Spin-free excitation operators: the U(n) algebra and the spin-free Hamiltonian

1. The result and a two-electron model

Take n orthonormal orbitals φ_1 … φ_n, each with spin α or β. The operator a†_pσ creates an electron in orbital p with spin σ, and a_pσ removes it. The spin-free excitation operator is

E_pq = Σ_σ a†_pσ a_qσ.

It moves an electron from orbital q to orbital p and keeps its spin. Its adjoint is E_qp, and E_pp counts the electrons in orbital p.

The Hamiltonian contains a one-electron operator h and a symmetric pair interaction g(1,2), neither of which acts on spin. Their integrals are

h_pq = ⟨φ_p|h|φ_q⟩,
(pq|rs) = ∫∫ φ_p*(1) φ_q(1) g(1,2) φ_r*(2) φ_s(2) d1 d2.

Spin is measured in units of ħ, and δ is the Kronecker delta. The result has four parts:

(R1) E_pq commutes with S_z, S₊, S₋ and S².
(R2) [E_pq, E_rs] = δ_qr E_ps − δ_ps E_rq.
(R3) H = Σ_pq h_pq E_pq + ½ Σ_pqrs (pq|rs) (E_pq E_rs − δ_qr E_ps).
(R4) H has no matrix elements between states of different S or different M, and its block for a given S is the same for each M.

Relation R2 is the algebra of U(n), the group of unitary n×n matrices. To see this, let κ and λ be anti-Hermitian n×n matrices and put X(κ) = Σ_pq κ_pq E_pq. Then R2 gives

[X(κ), X(λ)] = Σ_ps (κλ − λκ)_ps E_ps = X([κ, λ]).

Since E_pq† = E_qp, X(κ) is anti-Hermitian too, so exp X(κ) is a unitary operator on the many-electron space. The operators E_pq thus represent the generators of orbital rotations.

The model for both derivations is a pair of neighbouring dangling bonds on a semiconductor surface. Each bond supplies one real orbital, φ_1 or φ_2, and the pair holds two electrons. The orbital energy h_11 = h_22 is the zero of energy. The other parameters are assumed:

t = h_12 = h_21 = −0.2 eV (hopping)
U = (11|11) = (22|22) = 2.0 eV (repulsion within one orbital)
V = (11|22) = (22|11) = 0.8 eV (repulsion between the orbitals)
K = (12|12) = (12|21) = (21|12) = (21|21) = 0.02 eV (exchange)

The remaining two-electron integrals are set to zero in the model.

2. First derivation: anticommutators

Step 1. The commutator of two elementary excitations

Let capital letters stand for an orbital with its spin, so P = pσ. The premises are

a_P a†_Q + a†_Q a_P = δ_PQ,
a_P a_Q + a_Q a_P = 0,
a†_P a†_Q + a†_Q a†_P = 0.

For any operators A, B and C, expanding the right side proves

[AB, C] = A(BC + CB) − (AC + CA)B.

With A = a†_P and B = a_Q this gives

[a†_P a_Q, a†_R] = δ_QR a†_P,
[a†_P a_Q, a_S] = −δ_PS a_Q.

The product rule [A, BC] = [A, B]C + B[A, C] then yields

(A1) [a†_P a_Q, a†_R a_S] = δ_QR a†_P a_S − δ_PS a†_R a_Q.

Step 2. The algebra R2

Put P = pσ, Q = qσ, R = rτ and S = sτ in (A1). Both deltas now contain δ_στ. Summing over σ and τ leaves one spin sum:

[E_pq, E_rs] = δ_qr Σ_σ a†_pσ a_sσ − δ_ps Σ_σ a†_rσ a_qσ = δ_qr E_ps − δ_ps E_rq.

Step 3. Spin symmetry R1

Define T_μν = Σ_r a†_rμ a_rν, where μ and ν are spins. The total spin operators are

S₊ = T_αβ, S₋ = T_βα, S_z = ½(T_αα − T_ββ), S² = S₋S₊ + S_z² + S_z.

From (A1),

[E_pq, T_μν] = Σ_σr (δ_qr δ_σμ a†_pσ a_rν − δ_pr δ_σν a†_rμ a_qσ)
= a†_pμ a_qν − a†_pμ a_qν = 0.

So E_pq commutes with S₊, S₋ and S_z, and therefore with S².

Step 4. The Hamiltonian R3

In second quantization,

H = Σ_pq h_pq Σ_σ a†_pσ a_qσ + ½ Σ_pqrs (pq|rs) Σ_στ a†_pσ a†_rτ a_sτ a_qσ.

The first sum is Σ h_pq E_pq. In the second, exchange the two annihilators and then move a_Q to the left of a†_R:

a†_P a†_R a_S a_Q = −a†_P a†_R a_Q a_S
= −a†_P (δ_QR − a_Q a†_R) a_S
= a†_P a_Q a†_R a_S − δ_QR a†_P a_S.

The spin sums of the two terms are E_pq E_rs and δ_qr E_ps. This proves R3.

Step 5. The blocks R4

H is built from the E_pq, so it commutes with S² and S_z. Take states |S M k⟩ and |S′ M′ l⟩, where k and l number the states of a given spin. Evaluating [S², H] = 0 between them gives

[S(S+1) − S′(S′+1)] ⟨S M k|H|S′ M′ l⟩ = 0.

The element vanishes unless S = S′. The same argument with S_z requires M = M′.

For M > −S, define the next lower states by S₋|S M k⟩ = c|S, M−1, k⟩, with c² = S(S+1) − M(M−1). On a state |S M l⟩ the product S₊S₋ = S² − S_z² + S_z has the value c². Hence

⟨S, M−1, k|H|S, M−1, l⟩ = ⟨S M k|S₊ H S₋|S M l⟩ / c²
= ⟨S M k|H S₊S₋|S M l⟩ / c²
= ⟨S M k|H|S M l⟩.

Repeating the step from M = S down to M = −S shows that the block does not depend on M.

Step 6. The matrices in the three singlets

Two electrons in two orbitals form three singlets. With |0⟩ the empty state, they are

Φ_1 = a†_1α a†_1β |0⟩,
Φ_2 = (a†_1α a†_2β + a†_2α a†_1β)|0⟩ / √2,
Φ_3 = a†_2α a†_2β |0⟩.

E_21 replaces, in every possible way, one orbital label 1 by 2:

E_21 Φ_1 = (a†_2α a†_1β + a†_1α a†_2β)|0⟩ = √2 Φ_2,
E_21 Φ_2 = (a†_2α a†_2β + a†_2α a†_2β)|0⟩ / √2 = √2 Φ_3,
E_21 Φ_3 = 0.

Rows belong to the bra and columns to the ket, both in the order Φ_1, Φ_2, Φ_3. The matrices are

E_11 =
[ 2  0  0 ]
[ 0  1  0 ]
[ 0  0  0 ]

E_22 =
[ 0  0  0 ]
[ 0  1  0 ]
[ 0  0  2 ]

E_12 =
[ 0  √2  0 ]
[ 0  0  √2 ]
[ 0  0  0 ]

E_21 =
[ 0  0  0 ]
[ √2  0  0 ]
[ 0  √2  0 ]

As a check of R2, E_12 E_21 has the diagonal (2, 2, 0) and E_21 E_12 has the diagonal (0, 2, 2). Their difference has the diagonal (2, 0, −2), which is that of E_11 − E_22.

3. Second derivation: matrix units for numbered electrons

This route fixes the electron number N and uses no anticommutators. It separates each electron's orbital from its spin.

Step 1. The operator in numbered form

Let e_pq = |φ_p⟩⟨φ_q| act on the orbital of one electron, and let e_pq(i) be this operator for electron i. On N electrons,

E_pq = Σ_i e_pq(i).

This is the operator defined in section 1. To see it, take a Slater determinant with spin orbital Q in column k. The operator a_Q removes that column with the sign (−1)^(k−1), and a†_P inserts P as the first column. Moving P to column k brings the same sign again, so the net effect is to replace Q by P. The sum Σ_i |P⟩⟨Q|(i) makes the same replacement in each product of the determinant. If Q is absent, both results are zero; if the replacement creates two equal columns, both are zero as well. Setting P = pσ and Q = qσ and summing over σ gives Σ_i e_pq(i), because Σ_σ |σ⟩⟨σ| is the unit operator on spin.

Step 2. The algebra R2

Orthonormality gives the product of two matrix units:

e_pq e_rs = |φ_p⟩⟨φ_q|φ_r⟩⟨φ_s| = δ_qr e_ps.

Operators on different electrons commute. In the double sum over electrons, the terms with i = j remain:

[E_pq, E_rs] = Σ_i [e_pq(i), e_rs(i)]
= Σ_i (δ_qr e_ps(i) − δ_ps e_rq(i))
= δ_qr E_ps − δ_ps E_rq.

Step 3. Spin symmetry R1

The total spin is the sum of the one-electron spins. It acts on the spin factors, while E_pq acts on the orbital factors. Operators on different factors commute, so E_pq commutes with each component of the total spin and with S².

Step 4. The Hamiltonian R3

Within the chosen orbitals, inserting Σ_p |φ_p⟩⟨φ_p| on both sides of h and g gives

h(i) = Σ_pq h_pq e_pq(i),
g(i,j) = Σ_pqrs (pq|rs) e_pq(i) e_rs(j).

Each pair of electrons counts once, so the interaction is half the sum over i ≠ j. Add and subtract the terms with i = j:

Σ_(i≠j) e_pq(i) e_rs(j) = Σ_ij e_pq(i) e_rs(j) − Σ_i e_pq(i) e_rs(i)
= E_pq E_rs − δ_qr E_ps.

This proves R3 and shows what the delta term does: it removes the interaction of an electron with itself. In Φ_2 each orbital holds one electron. There ½U(E_11² + E_22²) alone would give the energy U, and the term −½U(E_11 + E_22) cancels it.

Step 5. The blocks R4

Let Θ^SM_μ be orthonormal spin functions of N electrons with quantum numbers S and M. The label μ numbers the different functions with the same S and M. For each μ, start at M = S and obtain the lower members from S₋ with the factor c given in section 2.

An electronic state with this S and M has the form

Ψ = Σ_μ F_μ Θ^SM_μ,

where the F_μ are orbital functions. Exchanging two electrons must change the sign of Ψ. Let P_o exchange their orbitals and P_s their spins. Since P_s commutes with S₋ and with the total spin,

P_s Θ^SM_μ = Σ_ν D_νμ Θ^SM_ν,

with numbers D_νμ that do not depend on M. Antisymmetry therefore requires

Σ_μ D_νμ P_o F_μ = −F_ν for each ν.

This condition contains no M. The same sets of orbital functions F_μ thus serve for each M of a given S.

H acts on the orbital functions alone. For a second state Ψ′ with orbital functions F′_μ and quantum numbers S′ and M′, orthogonality of the spin functions gives

⟨Ψ|H|Ψ′⟩ = δ_SS′ δ_MM′ Σ_μ ⟨F_μ|H|F′_μ⟩.

The deltas give the block structure, and the sum is independent of M.

Step 6. The same three singlets

For two electrons the singlet spin function is Θ = (αβ − βα)/√2, which changes sign under exchange. Its orbital partner must be symmetric. The three choices are

F_1 = φ_1φ_1,
F_2 = (φ_1φ_2 + φ_2φ_1)/√2,
F_3 = φ_2φ_2,

where the first factor belongs to electron 1. Multiplied by Θ they are Φ_1, Φ_2 and Φ_3. Applying e_21(1) + e_21(2) gives

E_21 F_1 = φ_2φ_1 + φ_1φ_2 = √2 F_2,
E_21 F_2 = 2φ_2φ_2/√2 = √2 F_3,
E_21 F_3 = 0.

These are the matrix elements found in section 2. The triplet has a symmetric spin function, so its orbital partner is F_T = (φ_1φ_2 − φ_2φ_1)/√2. On it E_11 = E_22 = 1, while E_12 and E_21 give zero. These values hold for M = 1, 0 and −1.

4. From the matrices to the energies of the bond pair

Inserting the model integrals in R3 gives

H = t(E_12 + E_21)
+ ½U(E_11² − E_11 + E_22² − E_22)
+ ½V(E_11E_22 + E_22E_11)
+ ½K(E_12² + E_21² + E_12E_21 − E_11 + E_21E_12 − E_22).

With the 3×3 matrices, the singlet block is

[ U  √2·t  K ]
[ √2·t  V+K  √2·t ]
[ K  √2·t  U ]

For the triplet the U terms cancel, the V term gives V, and the K terms give −K. Its energy is E_T = V − K for each of the three M values.

The combination (Φ_1 − Φ_3)/√2 is an eigenvector of the singlet block with energy U − K. The combination (Φ_1 + Φ_3)/√2 couples to Φ_2 through the 2×2 matrix

[ U+K  2·t ]
[ 2·t  V+K ]

whose eigenvalues are

E_± = K + (U+V)/2 ± √[((U−V)/2)² + 4t²].

The assumed parameters give these levels of the model:

Singlet E_−: 0.6989 eV
Triplet E_T: 0.7800 eV
Singlet U − K: 1.9800 eV
Singlet E_+: 2.1411 eV

The singlet–triplet gap is

E_T − E_− = √[((U−V)/2)² + 4t²] − (U−V)/2 − 2·K = 81.1 meV.

It is positive, so the ground state of this model is a singlet. The gap arises although H contains no spin operator: the spin function fixes the exchange symmetry of the orbital function, and the orbital function fixes the energy.

The hopping t is varied in the figure, which shows the two lowest levels E_− and E_T for fixed U = 2.0 eV, V = 0.8 eV and K = 0.02 eV. The triplet energy stays constant, while the singlet falls as the hopping grows in magnitude. The levels cross at t = −0.111 eV; for weaker hopping the triplet is the ground state.

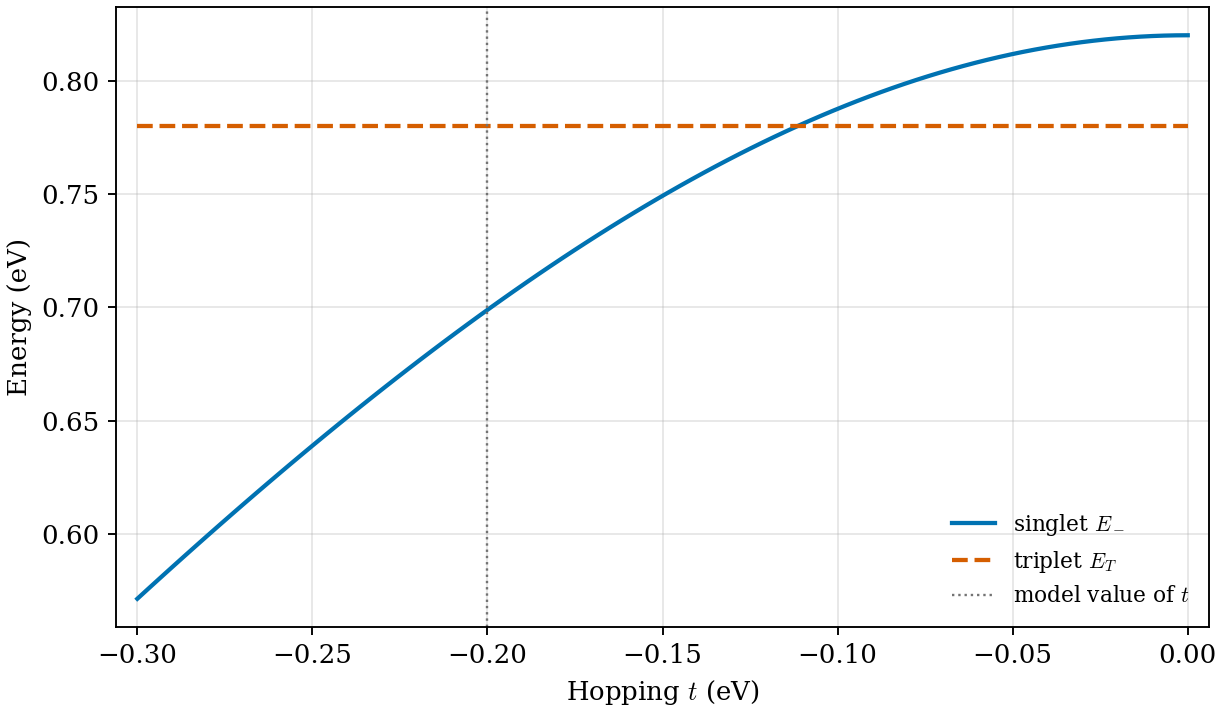

The two electrons have six states in all. Spin adaptation splits the 6×6 problem into one 3×3 singlet block and three equal 1×1 triplet blocks.

5. What each route assumes

Both routes assume

– orthonormal orbitals, with the same set for α and β spin;
– one- and two-electron operators that do not act on spin, hence no spin–orbit coupling and no magnetic field acting on the spins;
– a Hamiltonian restricted to the space of the n chosen orbitals.

The first route assumes further

– the anticommutation relations of the creation and annihilation operators;
– the second-quantized form of H;
– the ladder relations of angular momentum, for the independence of M.

It does not fix the electron number: R1 to R3 hold as operator equations on the states with 0 to 2n electrons together.

The second route assumes further

– a fixed electron number N;
– states that change sign when two electrons are exchanged;
– the separation of each electron's space into an orbital factor and a spin factor;
– the ladder construction of the spin functions, for the independence of M.

Its proofs of R2 and R3 use the product rule of matrix units and do not use antisymmetry. Antisymmetry enters when the numbered form is identified with Σ_σ a†_pσ a_qσ, and when orbital functions are paired with spin functions.